Lyddane-Sachs-Teller product and Cochran softening in a cubic polar crystal

A.1 Premises and conventions

SI units are used, and fields vary as exp(−iωt). E is the macroscopic electric field, P the polarisation, D = ε₀E + P, and ε(ω) is the relative dielectric function. The premises are as follows.

(a) The crystal is cubic and has inversion symmetry. It is in its stable non-polar phase, so its mean polarisation vanishes at E = 0.

(b) The lattice responds linearly and without damping. Anharmonicity enters through temperature-dependent coefficients of a quadratic potential, and the same coefficients govern the static response and the vibrations.

(c) The electrons contribute a constant ε∞ > 0 from ω = 0 up to the highest lattice frequency. Free-carrier currents are left out. Hence ε(0) denotes the static lattice-plus-interband constant, and longitudinal frequencies are those without carrier screening.

(d) The wavevector k is small compared with the inverse lattice constant but large compared with ω/c. The field is then electrostatic: k × E = 0 and k·D = 0.

Inversion symmetry forbids a term linear in both strain and E, or in both strain and a polar displacement. To first order a field therefore induces no homogeneous strain, and the linear dielectric response about a given equilibrium state is the same at fixed strain and at fixed stress.

A.2 Dielectric function from the lattice equations

Let V be the volume of the primitive cell. A polar mode of a cubic crystal is triply degenerate and transforms as a vector. Its mass-weighted amplitude is written as a vector Q_j, and by Schur's lemma its coupling to E is a scalar z_j. Polar modes with a common frequency can be rotated among themselves until one combination carries the whole coupling; the others then drop out. This leaves n modes with distinct frequencies ω_Tj > 0 and z_j ≠ 0. The potential per cell is

U = Σ_j (½ ω_Tj² Q_j² − z_j Q_j·E) − ½ ε₀V(ε∞ − 1)E².   (1)

The equation of motion and the polarisation follow from −∂U/∂Q_j and −∂U/∂E:

d²Q_j/dt² = −ω_Tj² Q_j + z_j E,   (2)

P = (1/V) Σ_j z_j Q_j + ε₀(ε∞ − 1)E.   (3)

For a field of frequency ω, equation (2) gives Q_j = z_j E/(ω_Tj² − ω²). Insertion into (3) and D = ε₀ε(ω)E yield

ε(ω) = ε∞ + Σ_j S_j/(ω_Tj² − ω²),   S_j = z_j²/(ε₀V) > 0.   (4)

A.3 Transverse and longitudinal modes

For a transverse vibration, every Q_j is perpendicular to k. Premise (d) makes E parallel to k, and the transverse part of (3) then requires no field. The longitudinal part of k·D = 0 reads ε₀ε∞E = 0, so E = 0. Equation (2) gives free vibrations at the frequencies ω_Tj, which are the poles of (4).

For a longitudinal vibration, Q_j, E and D are parallel to k, and k·D = 0 gives D = 0. If E were zero, (2) would allow a single mode j to vibrate at ω_Tj, but D would then equal z_jQ_j/V ≠ 0, a contradiction. Thus E ≠ 0, and D = ε₀ε(ω)E = 0 requires

ε(ω_L) = 0.   (5)

A.4 The product formula

Put x = ω² and order the poles as ω_T1² < ω_T2² < … < ω_Tn². From (4),

dε/dx = Σ_j S_j/(ω_Tj² − x)² > 0

between poles. Just above a pole ε tends to −∞, and just below the next one it tends to +∞. Each interval between neighbouring poles thus contains one zero. Above the last pole ε rises from −∞ to the positive limit ε∞, which gives one more zero. Below the first pole ε exceeds ε∞ and has no zero. There are therefore n zeros ω_Lj², with

ω_T1 < ω_L1 < ω_T2 < ω_L2 < … < ω_Tn < ω_Ln.   (6)

Multiply (4) by Π_j(ω_Tj² − x). The result is a polynomial of degree n in x, with leading coefficient (−1)ⁿε∞ and the n zeros just found. It must equal ε∞Π_j(ω_Lj² − x). Division by the original product gives

ε(ω) = ε∞ Π_j (ω_Lj² − ω²)/(ω_Tj² − ω²).   (7)

At ω = 0 this is the Lyddane-Sachs-Teller relation for n polar modes:

ε(0)/ε∞ = Π_j (ω_Lj/ω_Tj)².   (8)

A.5 What the Curie-Weiss law requires

Let mode 1 soften as T approaches T₀ from above. Equation (8) can be written as

ε(0,T) ω_T1²(T) = B(T),   B = ε∞ Π_j ω_Lj² / Π_(j≥2) ω_Tj².   (9)

Suppose that B(T) has a finite positive limit B₀ at T₀. Dividing (9) by T − T₀ and multiplying by the same factor gives

[ε(0,T)(T − T₀)] · [ω_T1²(T)/(T − T₀)] = B(T).   (10)

If the first bracket tends to a Curie constant C > 0, the second tends to B₀/C, and conversely. Curie-Weiss behaviour near T₀ is thus equivalent to

ω_T1² → (B₀/C)(T − T₀),   (11)

which is Cochran softening. Two choices of fixed quantities turn this limiting statement into an equality over a finite temperature range.

First choice: ε∞, all ω_Lj and the other ω_Tj are fixed. Then B = B₀, and ε(0) = C/(T − T₀) holds if and only if ω_T1² = (B₀/C)(T − T₀).

Second choice: ε∞, all strengths S_j and the other ω_Tj are fixed. Equation (4) at ω = 0 gives

ε(0,T) = ε_b + S₁/ω_T1²(T),   ε_b = ε∞ + Σ_(j≥2) S_j/ω_Tj².   (12)

Now the law with a constant background, ε(0) = ε_b + C/(T − T₀), holds if and only if

ω_T1² = (S₁/C)(T − T₀).   (13)

Multiplication of (12) by ω_T1² shows that B tends to S₁ as ω_T1 → 0. Hence B₀ = S₁, and (13) has the slope required by (11). If the law is instead imposed without the background, (12) gives

ω_T1² = S₁(T − T₀)/[C − ε_b(T − T₀)],

for T − T₀ < C/ε_b. Its leading term at T₀ is again (13).

The two choices differ in the longitudinal frequencies. For n = 1, setting (4) to zero gives

ω_L² = ω_T² + S/ε∞.   (14)

With fixed S and ε∞, ω_L² therefore falls by the same amount as ω_T², and at T₀ it reaches the nonzero value S/ε∞.

A.6 Numerical illustration: SnTe of low carrier density

Cubic SnTe has the rock-salt structure, with one Sn and one Te ion in a primitive cell of volume V = a³/4. Of the six modes at small k, three are acoustic and three form one polar optical triplet, so n = 1. Low carrier density is represented by the carrier-free response of premise (c).

A uniform translation produces no polarisation, so the two ions carry opposite effective charges ±Z*e. Let u be their relative displacement and μ = m_Sn m_Te/(m_Sn + m_Te) their reduced mass. The relative motion obeys μ d²u/dt² = −μω_T²u + Z*eE. With Q = √μ u, comparison with (2) gives z = Z*e/√μ and

S = Z*²e²/(ε₀μV).   (15)

The inputs are a = 6.316 Å (room temperature; compiled value, Maiti 2022), ε∞ = 37 (temperature not stated; compiled value, Pishtshev 2010), m_Sn = 118.71 amu and m_Te = 127.60 amu. The model further assumes Z* = 8, T₀ = 100 K and a transverse phonon energy ħω_T = 4 meV at 300 K. It also assumes that a, ε∞ and Z* do not change with temperature and that the crystal is cubic at the temperatures considered. The second choice of A.5 then applies, with ε_b = ε∞.

The cell volume is V = 63.0 Å³ and the reduced mass is μ = 61.5 amu. Equation (15) gives S = 2.88 × 10²⁸ s⁻², or ħ√(S/ε∞) = 18.4 meV. The assumed phonon energy fixes the slope of (ħω_T)² at 0.0800 meV²/K, and (13) gives the Curie constant C = 1.56 × 10⁵ K.

Equations (12), (13) and (14) yield:

T = 300 K: ħω_T = 4 meV, ħω_L = 18.8 meV, ε(0) = 818
T = 200 K: ħω_T = 2.83 meV, ħω_L = 18.6 meV, ε(0) = 1600
T = 150 K: ħω_T = 2 meV, ħω_L = 18.5 meV, ε(0) = 3160

At 150 K the product formula (8) gives ε∞(ω_L/ω_T)² = 3160, in agreement with the value from (12). On cooling from 300 K to 150 K, ω_T falls by a factor of 2 and ω_L by a factor of 1.02. The rise of ε(0) in this model thus comes from the transverse mode. These frequencies and static constants are results of the model with its assumed Z*, T₀ and phonon energy.

Temperature runs from T₀ = 100 K to 300 K in the plot of ħω_T and ħω_L, with a = 6.316 Å, Z* = 8, ε∞ = 37 and the slope of (ħω_T)² at 0.0800 meV²/K held fixed. On cooling, the transverse energy drops ever more steeply to zero at T₀, while the longitudinal energy hardly changes and reaches 18.4 meV there.

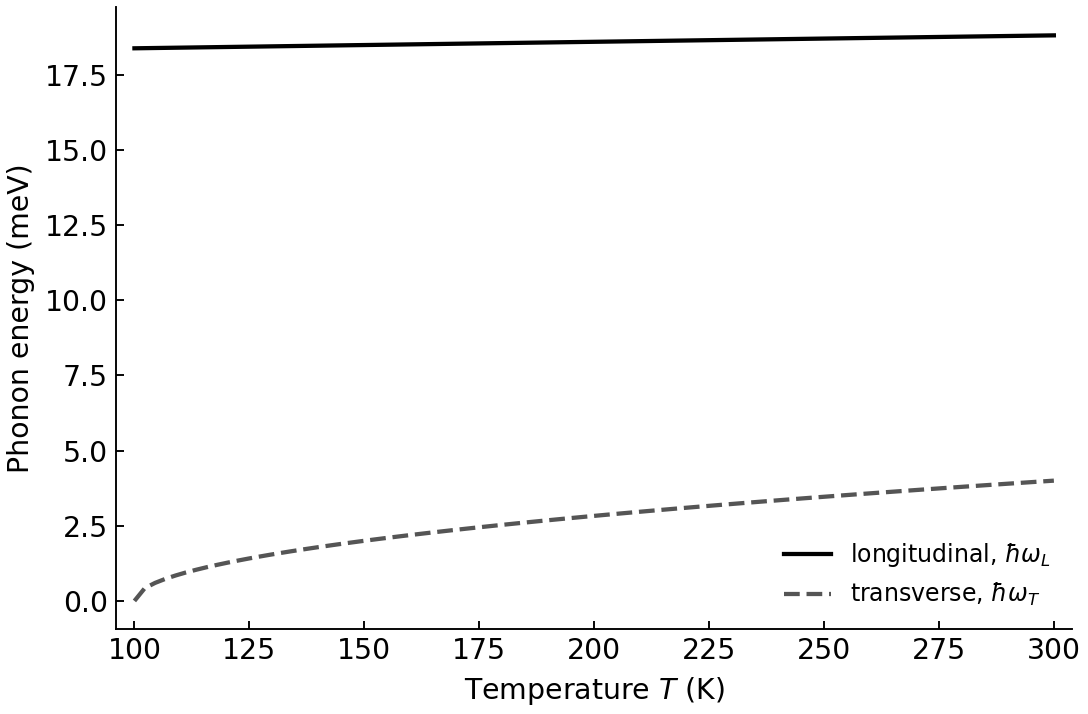

